# Readsorption in a slow rinse: when the quasi-steady rate may start

A wafer with chloride on its alumina coating enters a well-mixed rinse at $t=0$. The bath is then free of chloride, and so is the inflow. The coated face, of area $A$, is the only surface that exchanges chloride. Its coverage $\sigma$ (ions per area) is low enough for linear kinetics with constant desorption rate $k_d$ and adsorption velocity $k_a$. The volume $V$ and flow $Q$ are constant, and $n$ is the number density of chloride in the water.

Scale both inventories by the initial amount on the wafer, $A\sigma_0$:

$$s=\frac{\sigma}{\sigma_0},\qquad b=\frac{Vn}{A\sigma_0},\qquad a=\frac{Ak_a}{V},\qquad q=\frac{Q}{V}.$$

The balances for wafer and bath are

$$\dot s=-k_d s+ab,\qquad \dot b=k_d s-(a+q)b,\qquad s(0)=1,\quad b(0)=0.$$

The model case has these values:

| Quantity | Value |
|---|---|
| Wafer diameter, one face exposed | 300 mm |
| Bath volume $V$ | 1000 cm³ |
| Flow $Q$ | 8 cm³/s |
| Desorption rate $k_d$ (assumed) | 0.002 s⁻¹ |
| Adsorption velocity $k_a$ (assumed) | 0.05 cm/s |

They give $Ak_a/Q=$ 4.42. The task is to find the fraction of chloride that has left the wafer after 30 s.

## Wrong attempt

**This solution is wrong.**

**Line 1.** Set $\dot b=0$ from $t=0$ onward, so that $b=k_d s/(a+q)$.

**Line 2.** Insert this into the wafer balance:

$$\dot s=-k_{qs}s,\qquad k_{qs}=k_d\frac{q}{a+q}=\frac{k_d}{1+Ak_a/Q}.$$

**Line 3.** Integrate from $s(0)=1$ to get $s=e^{-k_{qs}t}$.

With $k_{qs}=$ 3.69 × 10⁻⁴ s⁻¹, the fraction removed after 30 s comes out as 1.10 %. **This answer is wrong.**

## The symptom

Count the chloride. By lines 1 to 3, the wafer and the drain together account for

$$e^{-k_{qs}t}+q\int_0^t \frac{k_d}{a+q}e^{-k_{qs}t'}\,dt'=1.$$

That is the whole initial amount, yet the bath holds a further $b=k_d s/(a+q)$. At $t=0$ this surplus is 4.61 % of the initial amount, in water that was stated to be clean. It exceeds the entire removal that the attempt predicts.

## The faulty line

Line 1 is at fault, because it applies the quasi-steady relation from $t=0$. To see how long the bath needs, hold $s$ at 1 in the bath balance:

$$b=\frac{k_d}{a+q}\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{1}{a+q}=\frac{V}{Q+Ak_a}.$$

Here $\tau=$ 23.1 s, so the rinse time of 30 s is just 1.30 $\tau$. Until the bath has filled, less chloride returns to the wafer than line 1 assumes.

## The mended derivation

Keep $\dot b$. Solve the wafer balance for $b=(\dot s+k_d s)/a$ and insert it into the bath balance:

$$\ddot s+(k_d+a+q)\dot s+k_dq\,s=0,\qquad s(0)=1,\quad \dot s(0)=-k_d.$$

The trial form $e^{-\lambda t}$ gives two decay rates:

$$\lambda_\pm=\frac{k_d+a+q\pm\sqrt{(k_d+a+q)^2-4k_dq}}{2}.$$

The two initial conditions fix the amplitudes:

$$s(t)=\frac{(k_d-\lambda_-)e^{-\lambda_+t}+(\lambda_+-k_d)e^{-\lambda_-t}}{\lambda_+-\lambda_-}.$$

The coverage starts to fall at the full rate $k_d$, since clean water returns no chloride. Once the fast term has died out,

$$s\simeq C e^{-\lambda_-t},\qquad C=\frac{\lambda_+-k_d}{\lambda_+-\lambda_-}.$$

The quasi-steady rate follows from $\lambda_+\lambda_-=k_dq$. For $k_d\tau\to0$ at fixed $a$ and $q$, $\lambda_+\to a+q$, and therefore $\lambda_-/k_{qs}\to1$. Two conditions thus justify $k_{qs}$ as the decay rate: $k_d\tau\ll1$ and $t\gg\tau$.

In the model case $\lambda_-=$ 3.56 × 10⁻⁴ s⁻¹, and $k_{qs}$ lies 3.8 % above it. At 300 s the local rate $-\dot s/s$ is 3.56 × 10⁻⁴ s⁻¹, whereas at 30 s it is still 7.99 × 10⁻⁴ s⁻¹.

The quasi-steady rate also shows what flow can gain. It rises with $Q$ towards the ceiling $k_d$. At $Q=9Ak_a$ it is $9k_d/10$, so any further increase in flow can raise it by at most a factor of $10/9$.

## Size of the error

| After 30 s | Wrong attempt | Full solution |
|---|---|---|
| Chloride removed from wafer | 1.10 % | 3.75 % |
| Chloride left on wafer | 98.9 % | 96.2 % |

The wrong attempt understates the removal by a factor of 3.41. It would call for 104 s of rinsing to reach the removal that the full solution gives after 30 s. These figures belong to the model with its assumed $k_d$ and $k_a$.

For a later stage of the rinse, start the slow exponential from the amplitude $C=$ 0.963, which carries the extra removal during the transient, instead of from 1.

The plot below shows the fraction of chloride removed against time for the model case, with $k_d=$ 0.002 s⁻¹, $k_a=$ 0.05 cm/s and $Q=$ 8 cm³/s held fixed. The full solution starts steeply and joins the slow exponential from $C$ after a few $\tau$. The wrong attempt misses the steep start and stays below the full solution.

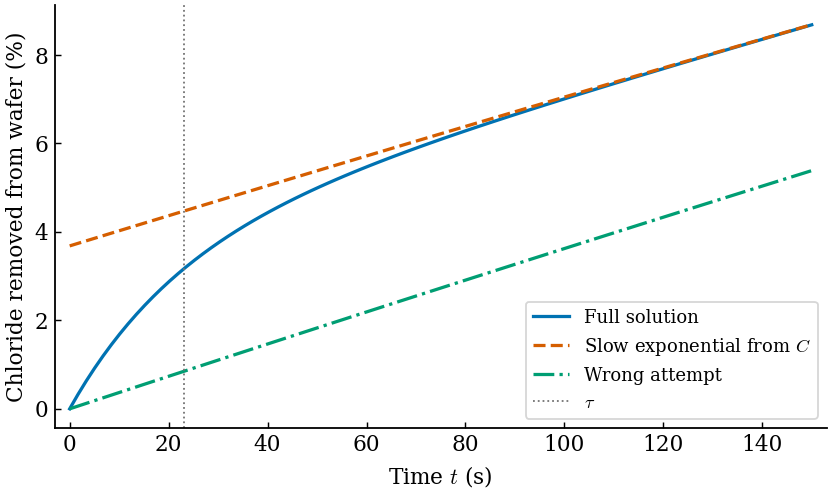

